\section*{Remote oxide charge under a metal gate: response to five changes}

\subsection*{Question}

A gate stack has an InGaAs channel and a W gate. A sheet of fixed point charges lies in the oxide, at the distance $d=1$ nm from the channel and $h=4$ nm from the gate. The charges scatter the channel electrons. Starting from this reference, one condition at a time is changed:

\begin{itemize}
\item[A.] The gate is brought nearer, so that $h$ becomes 2 nm at fixed $d$.
\item[B.] A spacer of 1 nm is inserted between channel and charge, at fixed $h$.
\item[C.] The charge is moved by 1 nm towards the gate, at fixed distance between channel and gate.
\item[D.] The relative permittivity of the whole stack is raised from the assumed value 12 to the assumed value 18.
\item[E.] The sheet density of the channel electrons is raised from the assumed value 0.01 nm$^{-2}$ to the assumed value 0.04 nm$^{-2}$.
\end{itemize}

For each change, predict the sign of the effect on the scattering rate and bounds on its size by reasoning. Then calculate the effect.

\subsection*{Premises and conventions}

The stack is a model system. The absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform from the gate down through the channel side, with an assumed $\varepsilon_r=12$. The gate is an ideal metal plane held at fixed potential. The channel is an electron sheet of zero thickness at $z=0$, and $z$ increases towards the gate. Screening by the channel electrons themselves is left out.

The electrons occupy one isotropic parabolic valley with twofold spin degeneracy, at zero temperature. Their assumed sheet density is $n=0.01$ nm$^{-2}$. The charges are uncorrelated, each has the charge $Q=+e$, and their density per area is $N$. Scattering is elastic and treated in the Born approximation. The Fourier convention in the plane is
\begin{equation}
\varphi(q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}\,\varphi(\mathbf r),
\end{equation}
so $\varphi(q)$ has the dimension of potential times area.

\subsection*{Step 1: the screened potential}

For a single charge at height $z_0$ in a uniform medium, Poisson's equation becomes
\begin{equation}
\left(\frac{d^2}{dz^2}-q^2\right)\varphi=-\frac{Q}{\varepsilon}\,\delta(z-z_0).
\end{equation}
The decaying solution is $Ae^{-q|z-z_0|}$. Its slope jumps by $-2qA$ at the charge, which must equal $-Q/\varepsilon$. Hence $A=Q/(2\varepsilon q)$.

The gate at $z=d+h$ adds an image charge $-Q$ at $z=d+2h$, which makes the potential of the charge vanish on the gate plane. At the channel the two contributions give
\begin{equation}
\varphi(q)=\frac{Q}{2\varepsilon q}\,e^{-qd}\left(1-e^{-2qh}\right)
=\frac{Q}{\varepsilon}\int_0^h e^{-q(d+2s)}\,ds .
\end{equation}

The integral form settles three signs at once. The potential rises with $h$, because the range of integration grows. It falls with $d$ and with $q$, because the integrand falls. As $q\to0$ the integrand tends to 1, so
\begin{equation}
\varphi(0)=\frac{Qh}{\varepsilon}.
\end{equation}
For the reference stack this is 6.03 V\,nm$^2$. Without the gate, $h\to\infty$, the potential at small $q$ would instead diverge as $1/q$.

\subsection*{Step 2: from potential to scattering rate}

An electron scattered through the angle $\theta$ on the Fermi circle changes its wave vector by
\begin{equation}
q=2k\sin\frac{\theta}{2},\qquad k=\sqrt{2\pi n}.
\end{equation}
The density of final states per area, for conserved spin, is $m/(2\pi\hbar^2)$, where $m$ is the effective mass. The golden rule, weighted by the loss of forward momentum $1-\cos\theta$, gives the momentum relaxation rate
\begin{equation}
\Gamma=\frac{Nme^2}{\pi\hbar^3}\int_0^\pi \varphi(q)^2\,(1-\cos\theta)\,d\theta .
\end{equation}
The mobility limited by these charges is $\mu=e/(m\Gamma)$, so at fixed $m$ it changes by the inverse of the factor for $\Gamma$.

Since $1-\cos\theta=q^2/(2k^2)$, the factor $1/q^2$ in $\varphi^2$ cancels:
\begin{equation}
\Gamma=\frac{Nme^2Q^2}{8\pi\hbar^3\varepsilon^2k^2}\,J,\qquad
J=\int_0^\pi e^{-2qd}\left(1-e^{-2qh}\right)^2d\theta .
\end{equation}
With primes for the changed stack and $k^2\propto n$, the response is
\begin{equation}
\frac{\Gamma'}{\Gamma}=\left(\frac{\varepsilon}{\varepsilon'}\right)^2\frac{n}{n'}\,\frac{J'}{J}.
\end{equation}

A bound follows before any integral is done. Let $r(\theta)$ be the ratio of the changed potential to the reference potential at the same scattering angle. Then
\begin{equation}
\frac{\Gamma'}{\Gamma}=\frac{\int_0^\pi r^2\,\varphi^2(1-\cos\theta)\,d\theta}{\int_0^\pi \varphi^2(1-\cos\theta)\,d\theta}
\end{equation}
is an average of $r^2$ with a non-negative weight. It lies between the smallest and the largest value of $r^2$. Where $r$ is monotonic in $\theta$, these are its end values, at $\theta\to0$ and at $\theta=\pi$. The latter belongs to $q=2k$, which is 0.501 nm$^{-1}$ in the reference state.

\subsection*{Step 3: predictions by reasoning}

\paragraph{A. Gate nearer.} The image moves towards the channel and cancels more of the charge's potential. The rate falls. Here $h'=h/2$, and $1-e^{-2qh}=(1-e^{-qh})(1+e^{-qh})$, so
\begin{equation}
r_A=\frac{1-e^{-qh}}{1-e^{-2qh}}=\frac{1}{1+e^{-qh}} .
\end{equation}
This ratio rises from $1/2$ at $q\to0$ towards 1. The gate therefore acts most strongly on small-angle scattering. The rate must fall to a factor between $1/4$ and 0.777.

\paragraph{B. Spacer inserted.} Charge and image both recede from the channel by the spacer thickness $\delta$. The rate falls, with
\begin{equation}
r_B=e^{-q\delta}.
\end{equation}
The limit $\varphi(0)=Qh/\varepsilon$ does not contain $d$, so the smallest angles do not respond. The spacer acts most strongly at large angles, opposite to change A. The factor for the rate lies between 0.367 and 1.

A comparison of small changes shows where each distance matters more:
\begin{equation}
\frac{\partial\ln\varphi}{\partial d}=-q,\qquad
\frac{\partial\ln\varphi}{\partial h}=\frac{2q}{e^{2qh}-1}.
\end{equation}
The magnitudes are equal when $e^{2qh}=3$, that is, at
\begin{equation}
q^*=\frac{\ln3}{2h}.
\end{equation}
For the reference stack $q^*$ is 0.137 nm$^{-1}$, reached at a scattering angle of 31.8 degrees. At larger angles, a small change of $d$ has more effect than an equal change of $h$.

\paragraph{C. Charge moved towards the gate.} The charge recedes from the channel while its image approaches. Both shifts lower the potential, so the rate falls. With $t=d+h$ fixed, the potential can be written as
\begin{equation}
\varphi(q)=\frac{Q}{\varepsilon q}\,e^{-qt}\sinh(qh),
\end{equation}
and the ratio becomes
\begin{equation}
r_C=\frac{\sinh[q(h-\delta)]}{\sinh(qh)} .
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{d\ln r_C}{dq}=\frac{x'\coth x'-x\coth x}{q},\qquad x=qh,\quad x'=q(h-\delta).
\end{equation}
The function $x\coth x$ increases for $x>0$, because its derivative is $(\sinh2x-2x)/(2\sinh^2x)$. As $x'<x$, the ratio $r_C$ falls with $q$, starting from $(h-\delta)/h$. The factor for the rate lies between 0.344 and 0.562.

Change C must also lower the rate more than change B. Both place the charge at the same distance from the channel, but C leaves it nearer to the gate, and the potential rises with $h$.

\paragraph{D. Permittivity raised.} At every angle the potential is proportional to $1/\varepsilon$, and the exponential factors contain distances alone. The rate falls as $1/\varepsilon^2$, without any change in its angular distribution. The predicted factor is $(\varepsilon/\varepsilon')^2$, which is 0.444.

\paragraph{E. Electron density raised.} The assumed new density is 0.04 nm$^{-2}$. The Fermi wave vector doubles, so each angle now corresponds to twice the former $q$. The potential falls with $q$, and the rate falls. At fixed angle,
\begin{equation}
r_E=\frac{\varphi(2q)}{\varphi(q)}=\frac{e^{-qd}}{2}\left(1+e^{-2qh}\right),
\end{equation}
where $q$ is the reference value. This ratio falls from 1 at $\theta\to0$. The factor for the rate lies between 0.0951 and 1.

Without the gate the ratio would be $e^{-qd}/2$. In the limit $\theta\to0$ the gate thus replaces a halving of the potential by no change at all, because $\varphi(q)$ tends to the finite, non-zero value $Qh/\varepsilon$ there.

\subsection*{Step 4: calculation}

Numerical integration gives $J=1.13$ for the reference stack. The response formula then yields the following factors.

\begin{center}
\begin{tabular}{lcccc}
Change & $r(\theta\to0)$ & $r(\theta=\pi)$ & $\Gamma'/\Gamma$ & $\mu'/\mu$ \\
\hline
A. gate nearer & 0.500 & 0.881 & 0.628 & 1.59 \\
B. spacer & 1 & 0.606 & 0.518 & 1.93 \\
C. charge moved & 0.750 & 0.586 & 0.431 & 2.32 \\
D. permittivity & 0.667 & 0.667 & 0.444 & 2.25 \\
E. electron density & 1 & 0.308 & 0.173 & 5.79
\end{tabular}
\end{center}

All five changes lower the scattering rate and raise the mobility, as predicted. The factors for A, B, C and E lie within their bounds, and D has its predicted value.

Change B lowers the rate more than change A, although the spacer is thinner than the distance by which the gate moves. The reason is the weighting by angle. The factor $1-\cos\theta$ suppresses the small angles at which the gate acts most strongly, while the spacer acts at the large angles that carry more weight.

At which scattering angles does each change lower the potential most? The plot shows the ratio $r(\theta)$ for the five changes, each made from the reference state with $d=1$ nm, $h=4$ nm and $n=0.01$ nm$^{-2}$. Curve A rises with angle while B, C and E fall and D stays level; below the crossing of A and B the nearer gate lowers the potential more, above it the spacer does.

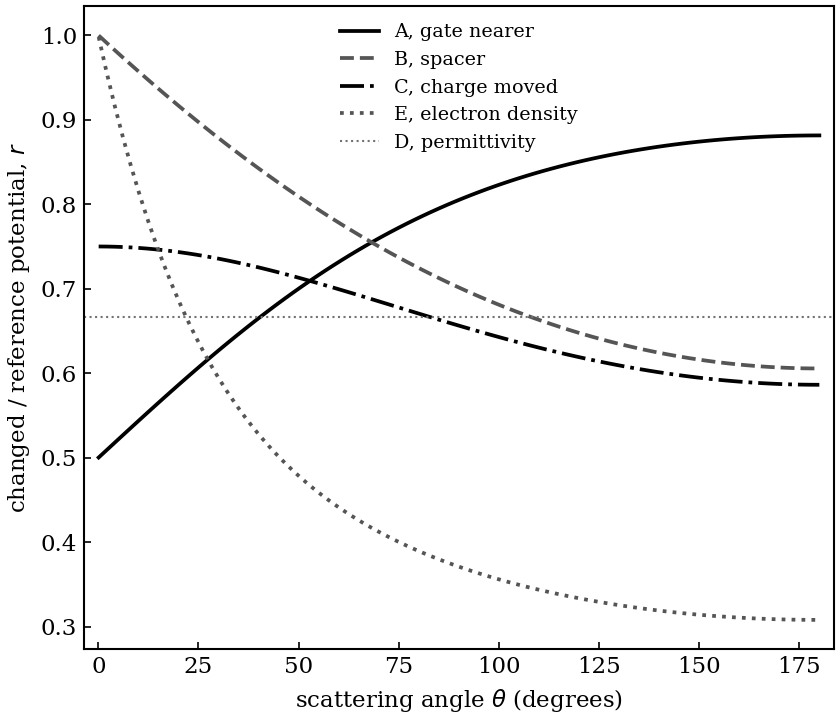

Change C combines the two mechanisms. The receding charge reduces large-angle scattering, and the approaching image reduces small-angle scattering as well. Its factor is therefore below that of B.

For change E, the same calculation with the gate removed, $h\to\infty$, gives
\begin{equation}
\left(\frac{\Gamma'}{\Gamma}\right)_{\text{no gate}}=\frac{n}{n'}\,
\frac{\int_0^\pi e^{-2q'd}\,d\theta}{\int_0^\pi e^{-2qd}\,d\theta}=0.154,
\end{equation}
with $q'=2q$. With the gate the factor is 0.173, which is larger. Image screening thus weakens the gain in mobility that the higher electron density brings in this stack.

The factors for A, B, C and E do not depend on $N$, $m$, $Q$ or $\varepsilon_r$, since these cancel in $\Gamma'/\Gamma$. They do depend on the assumed electron density, which sets the range of $q$ over which the potential is averaged.